Analytic restraint release and the standard state

1. Premises and conventions

A molecule is adsorbed at a site of a solid host. The ensemble is classical and canonical at temperature T. The symbol k denotes Boltzmann's constant, and β = 1/(kT). All atoms move in Cartesian coordinates without rigid constraints. The momentum integrals then depend on the masses and on T alone. They are equal in two states that contain the same atoms, so a free-energy difference between such states is

F₂ − F₁ = −kT ln(Z₂/Z₁),   (1)

where Z is the configuration integral of exp(−β × potential energy).

The molecule is called decoupled when its interaction energy with the host is zero. Its intramolecular energy u is kept in full. This energy is unchanged when the molecule is translated or rotated as a whole.

One atom of the molecule, L1, marks its position. "The molecule is free in the volume V0" means that L1 may lie anywhere in V0 with equal weight and that every orientation is allowed. A restrained decoupled molecule may move through all space, including the region filled by host atoms, because it does not interact with them. "Release" means the step from the restrained decoupled molecule to the decoupled molecule that is free in V0. Its free energy is ΔF_rel = F(free in V0) − F(restrained).

2. Release from an isotropic harmonic restraint

Let R be the position of L1, and let R_s be a point defined by the positions of host atoms. The restraint energy is

U_iso = ½κ|R − R_s|².   (2)

Describe the other atoms of the molecule by their vectors from L1. This change of variables is a shift at fixed R, so its Jacobian is 1. Neither u nor U_iso couples these vectors to R. Their integral is therefore a constant factor Q, the same with and without the restraint.

For any fixed configuration of the host, the integral over R factorises into three Gaussian integrals:

∫ exp(−βκ|R − R_s|²/2) d³R = (2πkT/κ)^(3/2).   (3)

The value does not depend on R_s, and hence not on the host configuration. The host integral Z_h of the host without the molecule therefore factors out, and

Z(restrained) = Z_h Q (2πkT/κ)^(3/2),   Z(free in V0) = Z_h Q V0.   (4)

Inserting (4) into (1) gives

ΔF_rel = −kT ln[V0 (κ/(2πkT))^(3/2)].   (5)

No stiffness condition was used. The release free energy is negative when V0 exceeds the volume (2πkT/κ)^(3/2) and positive when V0 is smaller.

3. Six coordinates that fix position and orientation

To restrain the orientation as well, choose three host atoms P1, P2, P3 and three atoms L1, L2, L3 of the molecule. Neither triple may be held on a straight line. Collinear configurations of a triple then form a set of measure zero in the configuration integral. The six restrained coordinates are

r = distance P1–L1,
θA = angle P2–P1–L1,
θB = angle P1–L1–L2,
φA = dihedral angle P3–P2–P1–L1,
φB = dihedral angle P2–P1–L1–L2,
φC = dihedral angle P1–L1–L2–L3.

The volume element follows atom by atom.

First, hold the host fixed and place L1. With P1 as origin and the direction from P1 to P2 as polar axis, r is the radius, θA the polar angle, and φA the azimuth counted from the half-plane that contains P3. Spherical coordinates give

d³L1 = r² sin θA dr dθA dφA.   (6)

Second, hold L1 fixed as well and place L2. With L1 as origin and the direction from L1 to P1 as polar axis, the radius is the distance b between L1 and L2, the polar angle is θB, and the azimuth is φB. Hence

d³L2 = b² sin θB db dθB dφB.   (7)

Third, hold L1 and L2 fixed and place L3. With L2 as origin and the direction from L2 to L1 as polar axis, the radius is the distance c between L2 and L3, the polar angle is the angle γ = L1–L2–L3, and the azimuth is φC. Hence

d³L3 = c² sin γ dc dγ dφC.   (8)

Any further atoms of the molecule are described in Cartesian axes attached to L1, L2 and L3. At fixed L1, L2, L3 this is a shift and a rotation, with Jacobian of magnitude 1.

The variables b, c, γ and the attached coordinates describe the shape of the molecule. The energy u depends on these shape variables alone. Their integral, with weight b²c² sin γ exp(−βu), is a constant W. It separates from the six coordinates r, θA, θB, φA, φB, φC.

4. The configuration integrals with six restraints

The restraint energy is

U_6 = ½K_r(r − r0)² + ½K_θA(θA − θA0)² + ½K_θB(θB − θB0)² + ½K_φA(δφA)² + ½K_φB(δφB)² + ½K_φC(δφC)².   (9)

Angles are in radians, so the five angular constants are energies, while K_r is an energy per squared length. Each δφ is the deviation of a dihedral angle from its reference value, reduced to the interval from −π to π. The reference values obey r0 > 0, 0 < θA0 < π and 0 < θB0 < π.

Because U_6 is a sum of terms in single coordinates and the volume element is a product, the restrained integral is a product:

Z(restrained) = Z_h W J,   J = I_r I_θA I_θB I_φA I_φB I_φC,   (10)

with

I_r = ∫ r² exp[−βK_r(r − r0)²/2] dr, from 0 to ∞,
I_θ = ∫ sin θ exp[−βK_θ(θ − θ0)²/2] dθ, from 0 to π,
I_φ = ∫ exp[−βK_φ x²/2] dx, from −π to π.   (11)

The factor J contains no host coordinate, which is why Z_h again separates.

For the free molecule, the position of L1 contributes V0. At each position of L1 the orientation contributes

∫ sin θB dθB ∫ dφB ∫ dφC = 2 · 2π · 2π = 8π².   (12)

Thus Z(free in V0) = Z_h W · 8π² V0, and (1) gives

ΔF_rel = −kT ln(8π² V0/J).   (13)

This equation holds for any positive force constants under the stated premises.

5. The stiff limit

Define the thermal width of each restrained coordinate as s_i = √(kT/K_i). The stiff limit lets every s_i tend to zero at fixed reference values.

For the distance, substitute r = r0 + s_r x:

I_r/s_r = ∫ (r0 + s_r x)² exp(−x²/2) dx, from −r0/s_r to ∞.   (14)

For all s_r below some fixed s₁, the integrand is bounded by (r0 + s₁|x|)² exp(−x²/2), which is integrable. The dominated convergence theorem therefore allows the limit to be taken inside the integral, and I_r/s_r → √(2π) r0².

The same substitution in I_θ gives an integrand bounded by exp(−x²/2) and the limit I_θ/s_θ → √(2π) sin θ0. In I_φ it gives I_φ/s_φ → √(2π).

Multiplying the six leading terms and using √(2π) s_i = √(2πkT/K_i) yields

J → r0² sin θA0 sin θB0 (2πkT)³/√(ΠK),   (15)

where ΠK = K_r K_θA K_θB K_φA K_φB K_φC. Insertion into (13) gives the stiff-restraint formula

ΔF_rel = −kT ln{ 8π² V0 √(ΠK) / [r0² sin θA0 sin θB0 (2πkT)³] }.   (16)

The argument of the logarithm is dimensionless: √(ΠK) has the dimension energy³/length, V0/r0² is a length, and (2πkT)³ is an energy³.

The correction for finite width follows when the Gaussian integrals are extended to the whole real line. For the distance,

∫ (r0 + s_r x)² exp(−x²/2) dx = √(2π)(r0² + s_r²),   (17)

because the linear term is odd and the mean of x² is 1. For an angle, write sin(θ0 + s_θ x) = sin θ0 cos(s_θ x) + cos θ0 sin(s_θ x). The second term is odd and integrates to zero. The first gives

∫ sin(θ0 + s_θ x) exp(−x²/2) dx = √(2π) sin θ0 exp(−s_θ²/2).   (18)

With the integration ends extended in this way, the value from (13) minus the value from (16) is

δF = kT [ln(1 + s_r²/r0²) − (s_θA² + s_θB²)/2].   (19)

The positive sign of the first term follows from ΔF_rel = kT ln J + constant: a larger restrained integral makes the release free energy less negative.

6. A molecule without a restraint on φC

If the molecule is diatomic, there is no L3 and hence no φC to restrain. Its orientation is the direction from L1 to L2, whose full solid angle is 4π. The remaining five restraints supply five Gaussian factors. The same steps then give, in the stiff limit,

ΔF_rel = −kT ln{ 4π V0 √(K_r K_θA K_θB K_φA K_φB) / [r0² sin θA0 sin θB0 (2πkT)^(5/2)] }.   (20)

The same formula holds for a molecule with anchors L1, L2 and L3 as in section 3 whose φC is left unrestrained. The integral over φC then contributes 2π to the restrained state as well, and 8π²/(2π) = 4π.

7. Why V0 represents the standard state

Consider N identical, noninteracting molecules in a volume V. Let z be the partition function of one molecule per unit volume, including its momentum factor. The partition function of the gas is (zV)^N/N!. The free energy of adding one molecule is

F(N+1) − F(N) = −kT ln[zV/(N+1)].   (21)

Let N and V grow at fixed number density ρ = N/V. The chemical potential is then

μ = −kT ln(z/ρ).   (22)

At the standard density ρ = 1/V0 this becomes μ° = −kT ln(zV0). That is the free energy of one decoupled molecule free in V0. Release into V0 therefore ends at the standard chemical potential of the ideal gas.

For a standard concentration c0, the volume per molecule is V0 = 1/(N_A c0), with N_A Avogadro's constant. For a standard pressure p0, the ideal-gas law p0 = kT/V0 gives V0 = kT/p0. If V0 is replaced by V0′, both (5) and (16) change by

ΔF_rel(V0′) − ΔF_rel(V0) = −kT ln(V0′/V0).   (23)

8. Place and sign in the adsorption cycle

Let the gas be ideal. Define the adsorbed state by the condition that L1 lies in a chosen region around the site, and let Z_b be its configuration integral with full interactions. The standard adsorption free energy is

ΔF°_ads = F(host with adsorbed molecule) − F(empty host) − μ°.   (24)

Three steps lead from the adsorbed molecule to the gas. The restraint is switched on (Z_b → Z_br), the interactions are switched off under the restraint (Z_br → Z_dr), and the restraint is released (Z_dr → Z_free). The product of the ratios telescopes:

(Z_br/Z_b)(Z_dr/Z_br)(Z_free/Z_dr) = Z_free/Z_b.   (25)

Taking −kT ln of both sides gives ΔF_on + ΔF_dec + ΔF_rel = −ΔF°_ads, or

ΔF°_ads = −(ΔF_on + ΔF_dec + ΔF_rel).   (26)

The restrained integrals Z_br and Z_dr cancel. The sum is therefore independent of the restraint parameters when the release term is (5) for the isotropic restraint or (13) for the six restraints.

9. Numerical illustration: a precursor molecule on a gate oxide

The model system is a nonlinear precursor molecule at a metal site of a gate-oxide surface. Its anchors L1, L2 and L3 are atoms of three different elements, so no exchange of identical atoms interchanges them. P1 is the metal atom of the site, and P2 and P3 are two other atoms of the oxide, not collinear with P1. The temperature is 300 K and the standard pressure is 100000 Pa.

All restraint parameters are assumed:

r0 = 0.25 nm, θA0 = 1.8 rad, θB0 = 1.3 rad
K_r = 50 eV/nm²
K_θA = 2 eV/rad², K_θB = 1.5 eV/rad²
K_φA = 2 eV/rad², K_φB = 1.5 eV/rad², K_φC = 1 eV/rad²

The thermal energy is kT = 25.9 meV, and the standard volume is V0 = kT/p0 = 41.4 nm³. Equation (15) gives J = 1.18 × 10⁻⁵ nm³. The argument of the logarithm in (16) is 2.76 × 10⁸, and the release free energy is

ΔF_rel = −0.5025 eV.

To test the stiff limit, the integrals in (11) are evaluated by numerical quadrature, with the radial integral taken from 0 to 2r0 and the angular integrals over their full ranges. Equation (13) then gives −0.5026 eV. The difference from the stiff formula is −0.177 meV, in agreement with (19) and smaller in magnitude than one hundredth of kT.

The stiff limit, the step from (13) to (16), is illustrated by plotting both release free energies against K_θA, with the other five force constants and the reference values held as listed, at 300 K and V0 = 41.4 nm³. The two curves merge when K_θA is much larger than kT, where the thermal width s_θA is small. For weaker restraints the full result levels off, because θA cannot leave the interval from 0 to π, while the stiff formula continues to rise as K_θA decreases.

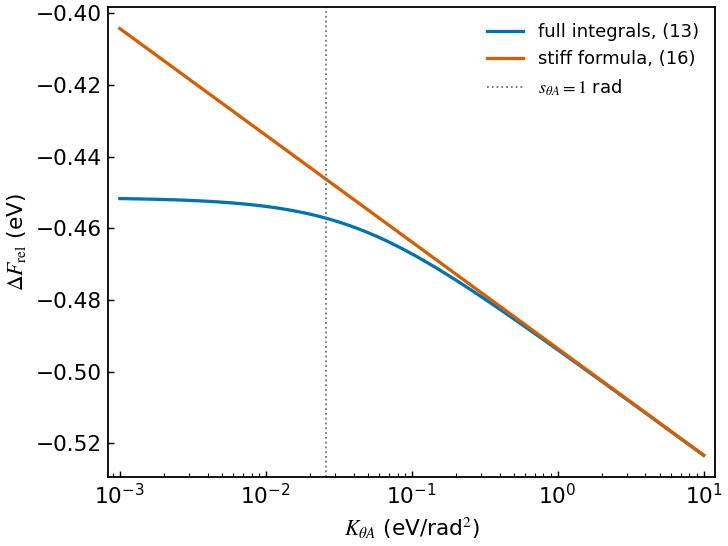

If the same molecule is held instead by an isotropic restraint with the assumed constant κ = 50 eV/nm², equation (5) gives ΔF_rel = −0.3184 eV for the same V0.

For the standard concentration c0 = 1000 mol/m³, which is one mole per litre, V0 = 1.66 nm³. By (23), each release free energy rises by 83.2 meV, and the six-restraint value becomes −0.4193 eV. By (26), the standard adsorption free energy falls by the same amount. These values belong to the model with the assumed restraints.